Two model transistors share the same material, temperature and channel length. In both, the electrons' potential energy falls by 0.50 eV, or 20 $kT$, over the 2000 Å from the barrier top to the drain. Only the shape of the fall differs, and panel (a) shows its first half.

**Task.** Cover panels (b) and (c).

1. Order the two potentials by the velocity with which electrons leave the barrier top when the drain bias is large.
2. Uncover (c). The two light-blue dots come from simulations that follow individual electrons, one for each potential, at the same mobility. Assign them, then use the dots and the dotted line $v_T$ to find the length that distinguishes the two barriers.

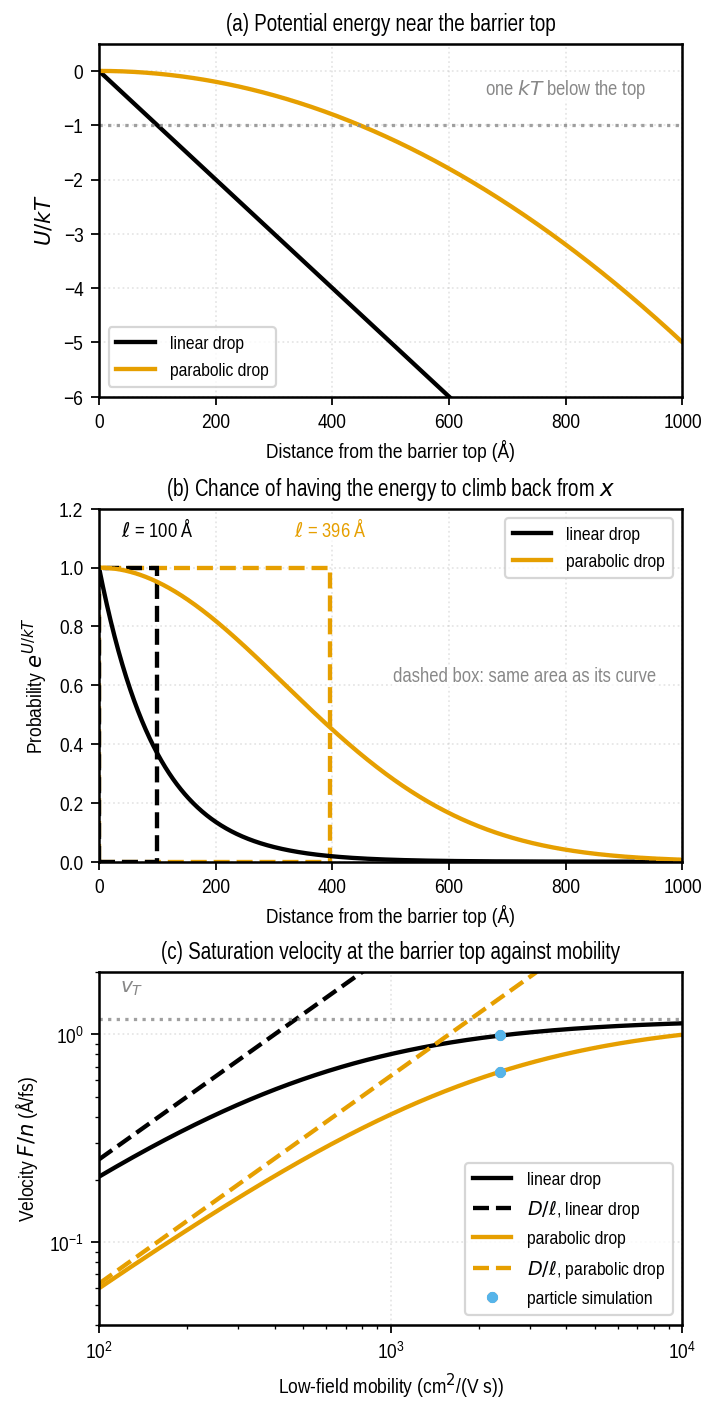

**The order.** The linear drop is faster. An electron scattered backwards at distance $x$ returns to the source only if it can climb to the top. In this model, collisions restore a thermal energy distribution, so the chance of having enough energy is $e^{U/kT}$, where $U$ is the potential energy measured from the top. What counts is how soon each curve in (a) gets well below the dotted line. The black one does so early, while the orange one lingers near the top. By the right edge of the panel the orange curve is as steep as the black one, and beyond it steeper still, but that force comes too late: few electrons scattered there could have returned anyway.

The upper dot therefore belongs to the linear drop and the lower one to the parabolic drop.

**From velocity to length.** The area under $e^{U/kT}$ is a length, $\ell$: the effective depth of the region from which electrons return. Crossing the top at the thermal injection velocity $v_T$ and diffusing out of this layer act as two resistances in series:

$$\frac{1}{v}=\frac{1}{v_T}+\frac{\ell}{D}.$$

Here $v=F/n$ is the net flux per width divided by the electron density at the barrier top, and $D=\mu kT/e$ is the diffusion constant belonging to the low-field mobility $\mu$. The velocity $v_T$ depends only on temperature and effective mass, so it is the same for both barriers. Solving for the length gives

$$\ell=D\left(\frac{1}{v}-\frac{1}{v_T}\right).$$

The dots lie at about 0.99 and 0.66 Å/fs, with $\mu\approx2400$ cm²/(V s), and the dotted line at 1.18 Å/fs. At $kT/e=0.025$ V the mobility gives $D\approx60$ cm²/s, or 600 Å²/fs. Hence

$$\ell_{\text{lin}}\approx600\left(\frac{1}{0.99}-\frac{1}{1.18}\right)\approx100\ \text{Å},$$

$$\ell_{\text{par}}\approx600\left(\frac{1}{0.66}-\frac{1}{1.18}\right)\approx400\ \text{Å}.$$

Now uncover (b). The dashed boxes are 100 and 396 Å wide. Those widths are areas under $e^{U/kT}$, computed from the potentials alone; yours came from the velocities of simulated electrons, which were followed from collision to collision without using $\ell$. Their agreement tests the series formula. The solid curves in (c) could not have done so, because they are that formula, drawn with the box widths already inserted.

**What has been connected.** Mobility is a low-field property, usually measured in a sample long enough for many collisions. The velocity at the barrier top comes from a short device in saturation, as current divided by charge. The link between them is $\ell$, a property of the potential within the first few hundred ångströms.

The link depends on what collisions do to the energy. If they preserved it in this one-dimensional model, every backscattered electron would still have enough energy to pass the top. The shape of the drop would then be irrelevant, and the two dots would coincide. Their vertical separation is thus the mark of electrons that lose, in collisions, the energy they gained on the way down.